\noindent\textbf{Lecturer.} A plume expands homologously when every ion moves with velocity $\mathbf v=g\,\mathbf r$, where $g=1/t$ at age $t$. We use Gaussian units, with $e$ the elementary charge and $m$ the electron mass. Frequencies $\nu$ are those measured by the local ions. The line has wavelength $\lambda$, absorption oscillator strength $f$ and a profile $\phi(\nu)$ with $\int\phi\,d\nu=1$. The density of ions in the lower level is $n_l$.

\noindent\textbf{Student.} Which premises do you need?

\noindent\textbf{Lecturer.} The Doppler shift is kept to first order in $v/c$, and the plume is frozen while a photon crosses it. Continuum absorption, other lines and stimulated emission are left out. The density $n_l$ and the profile are uniform over the stretch where a photon can be absorbed.

\subsection*{Problem 1. The strength of the line}

\noindent\textbf{Lecturer.} An electron bound with angular frequency $\omega_0$ and damping rate $\gamma$ is driven by a field of amplitude $E_0$. Find its absorption cross-section integrated over $\nu$.

\noindent\textbf{Solution.} The squared amplitude of the motion is $e^2E_0^2/(m^2D)$, with $D=(\omega_0^2-\omega^2)^2+\gamma^2\omega^2$. The mean power lost to damping is therefore $e^2E_0^2\gamma\omega^2/(2mD)$. Dividing by the intensity $cE_0^2/(8\pi)$ gives
\begin{equation}
\sigma(\omega)=\frac{4\pi e^2}{mc}\,\frac{\gamma\omega^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}.
\end{equation}

\noindent\textbf{Student.} Then the integral should depend on the damping.

\noindent\textbf{Lecturer.} Put $u=\omega-\omega_0^2/\omega$. The last fraction becomes $\gamma/(u^2+\gamma^2)$, which is unchanged under $\omega\to\omega_0^2/\omega$. Averaging the integral with its image under this map gives
\begin{equation}
\int_0^\infty\frac{\gamma\,d\omega}{u^2+\gamma^2}
=\frac12\int_0^\infty\frac{\gamma\,(1+\omega_0^2/\omega^2)}{u^2+\gamma^2}\,d\omega
=\frac12\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\frac{\pi}{2}.
\end{equation}
The damping rate has cancelled. With $d\nu=d\omega/(2\pi)$, the integrated cross-section is $\pi e^2/(mc)$. The oscillator strength $f$ is defined as the factor by which a transition's integrated cross-section differs from this classical value, so
\begin{equation}
\sigma(\nu)=\frac{\pi e^2}{mc}\,f\,\phi(\nu).
\end{equation}

\subsection*{Problem 2. The optical depth along a ray}

\noindent\textbf{Lecturer.} An ion emits a photon at local frequency $\nu_e$. Find the optical depth the photon meets on its way out, when the plume extends beyond the region of absorption.

\noindent\textbf{Solution.} After a path $s$ along the unit vector $\mathbf k$, the photon is among ions that recede from the emitter with velocity $g s\,\mathbf k$. They measure the frequency $\nu_e-gs/\lambda$, whatever the direction $\mathbf k$. Changing the variable from $s$ to this frequency gives
\begin{equation}
\int_0^\infty n_l\,\sigma\!\left(\nu_e-\frac{gs}{\lambda}\right)ds=\tau\,y(\nu_e),
\qquad y(\nu_e)=\int_{-\infty}^{\nu_e}\phi(\nu)\,d\nu,
\end{equation}
with the Sobolev depth
\begin{equation}
\tau=\frac{\pi e^2}{mc}\,\frac{f\lambda n_l}{g}.
\end{equation}
In SI units the prefactor is $q^2/(4\varepsilon_0mc)$, where $q$ is the elementary charge in coulombs.

\noindent\textbf{Student.} I object. Hotter ions have a lower profile peak, so $\tau$ should fall with temperature.

\noindent\textbf{Lecturer.} Take a Gaussian profile with thermal speed $w$, hence frequency width $w/\lambda$. Its peak is $\lambda/(\sqrt\pi\,w)$, which does fall. The photon, however, stays in resonance over a length of order $w/g$, which grows. In the product of the two, $w$ cancels.

\subsection*{Problem 3. The escape probability}

\noindent\textbf{Lecturer.} The emitted photons have the same profile $\phi$ as the absorption, which is called complete redistribution. Find the probability $P$ that a photon leaves without being absorbed.

\noindent\textbf{Student.} Isn't that just $e^{-\tau}$?

\noindent\textbf{Solution.} That is the chance for a photon that enters from the high-frequency side and sweeps through the whole profile. A photon emitted inside the line sweeps through the fraction $y$ below its own frequency. Its chance is $e^{-\tau y}$, to be averaged over $\phi(\nu_e)\,d\nu_e=dy$:
\begin{equation}
P=\int_{-\infty}^{\infty}\phi(\nu_e)\,e^{-\tau y(\nu_e)}\,d\nu_e=\int_0^1e^{-\tau y}\,dy=\frac{1-e^{-\tau}}{\tau}.
\end{equation}
Neither the width nor the shape of $\phi$ remains.

\noindent\textbf{Student.} And for a very thick line?

\noindent\textbf{Lecturer.} Then $\tau P\to1$, so $P$ falls as $1/\tau$ and not exponentially. The photons that escape start near the low-frequency edge of the profile, where $y$ is of order $1/\tau$. For $\tau\to0$ the formula gives $P\to1$.

Compared with $e^{-\tau}$, the chance for a photon that sweeps through the whole profile, the escape probability $P$ falls far more slowly as the line thickens. Both are plotted against $\tau$, together with the thick-line limit $1/\tau$. On the thin side $P$ and $e^{-\tau}$ both approach 1, while on the thick side $P$ joins $1/\tau$ and $e^{-\tau}$ drops away.

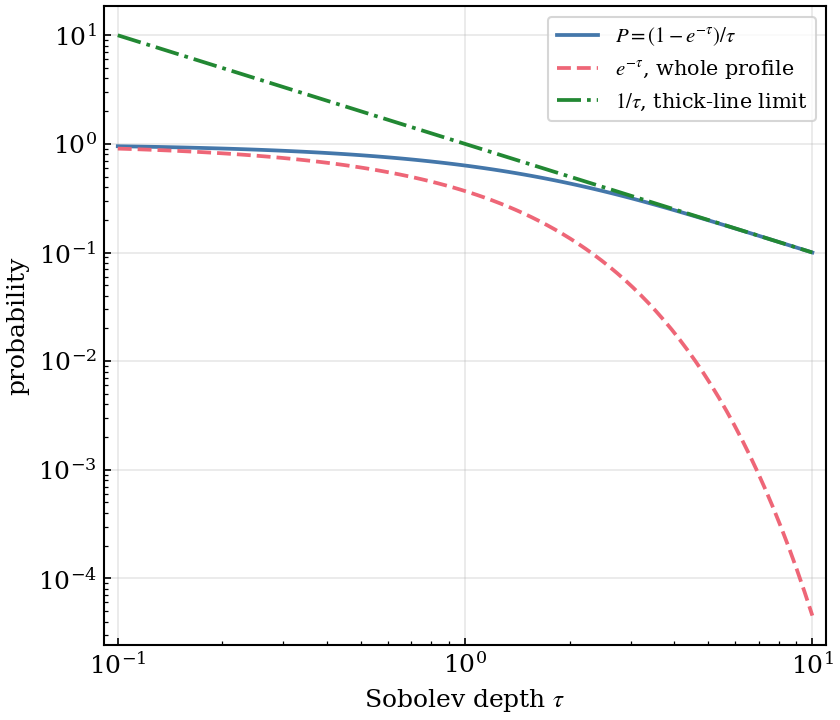

\subsection*{Problem 4. The $1s$--$2p$ line of Li$^{2+}$}

\noindent\textbf{Lecturer.} Treat Li$^{2+}$ as one nonrelativistic electron around a fixed nucleus of charge $Z=3$, without spin--orbit coupling. Find $\lambda$ and $f$ for the transition from $1s$ to the three $2p$ states together.

\noindent\textbf{Solution.} The levels are $-Z^2E_h/(2n^2)$, with $E_h$ the Hartree energy. The gap is $\Delta E=3Z^2E_h/8=27E_h/8$, so
\begin{equation}
\lambda=\frac{hc}{\Delta E}=\frac{8hc}{27E_h}.
\end{equation}
This is 13.50 nm. In units of the Bohr radius $a_0$, the radial functions are $R_{1s}=2Z^{3/2}e^{-Zr}$ and $R_{2p}=Z^{5/2}r\,e^{-Zr/2}/(2\sqrt6)$. Their dipole integral is
\begin{equation}
\int_0^\infty R_{2p}\,R_{1s}\,r^3\,dr=\frac{Z^4}{\sqrt6}\,\frac{4!}{(3Z/2)^5}=\frac{256}{81\sqrt6\,Z}.
\end{equation}
The angular factor, summed over the three $2p$ states, is 1. In atomic units $f$ is two thirds of the gap times the squared dipole integral:
\begin{equation}
f=\frac23\cdot\frac{3Z^2}{8}\left(\frac{256}{81\sqrt6\,Z}\right)^2=\frac{2^{13}}{3^9}.
\end{equation}
Its value is 0.4162.

\noindent\textbf{Student.} The electron is bound more tightly than in hydrogen. Why doesn't $f$ shrink?

\noindent\textbf{Lecturer.} The squared dipole falls as $Z^{-2}$, but the gap grows as $Z^2$. What does change is $\lambda$, which falls as $Z^{-2}$ and takes $\tau$ down with it at fixed $n_l/g$.

\subsection*{Problem 5. A fast lithium plume}

\noindent\textbf{Lecturer.} Take a model plume, a uniform sphere with these assumed conditions: age 20 ns, radius 2 mm, density 10¹⁶ cm$^{-3}$ of Li$^{2+}$ ions in the $1s$ level, and ion thermal energy $k_BT$ of 1 eV. The ion mass $M$ is 7.016 amu. Find $\tau$ and $P$ for the line of Problem 4, and check that the plume is large enough for the formula.

\noindent\textbf{Solution.} The velocity gradient is $g=1/t$, or 5.00 × 10⁷ s$^{-1}$. The edge moves at 1.00 × 10⁵ m/s, which is 3.34 × 10⁻⁴ of the speed of light. The results of Problems 2 and 3 give
\begin{equation}
\tau=\frac{\pi e^2}{mc}\,f\lambda n_l t,\qquad P=\frac{1-e^{-\tau}}{\tau}.
\end{equation}
The depth is $\tau=$ 2.98, and the escape probability is $P=$ 0.318.

\noindent\textbf{Student.} You integrated the path to infinity. This plume ends.

\noindent\textbf{Lecturer.} The thermal speed $w=\sqrt{2k_BT/M}$ is 5240 m/s. The resonance length $\ell=w/g$ is then 0.105 mm, less than a tenth of the radius $R$. For emission at the centre we can keep the edge. With $x$ the frequency offset from line centre in units of $w/\lambda$ and $Q=R/\ell$, the probability is
\begin{equation}
P_R=\int_{-\infty}^{\infty}\frac{e^{-x^2}}{\sqrt\pi}\,
\exp\!\left\{-\frac{\tau}{2}\left[\mathrm{erf}(x)-\mathrm{erf}(x-Q)\right]\right\}dx .
\end{equation}
Numerical integration agrees with $P$ within one part in a million.

\noindent\textbf{Student.} Now make the ions four times hotter, at the same $n_l$.

\noindent\textbf{Lecturer.} The length $\ell$ doubles to 0.210 mm and $Q$ is halved. The integral for the centre still agrees with $P$ within one part in a million, and $\tau$ has not moved.

\noindent\textbf{Student.} So what does make the plume more transparent?

\noindent\textbf{Lecturer.} Age does. If the number of Li$^{2+}$ ions in $1s$ stays fixed, the uniform density falls as $t^{-3}$ while $1/g$ grows as $t$. Hence
\begin{equation}
\tau\propto t^{-2}.
\end{equation}
The depth reaches 1 at an age of 34.5 ns, when the radius is 3.45 mm. At fixed $w$ the ratio $Q$ equals the edge speed divided by $w$, so it is the same as before and the formula holds at the centre as well as it did. The escape probability has then risen from 0.318 to $1-e^{-1}$, which is 0.632.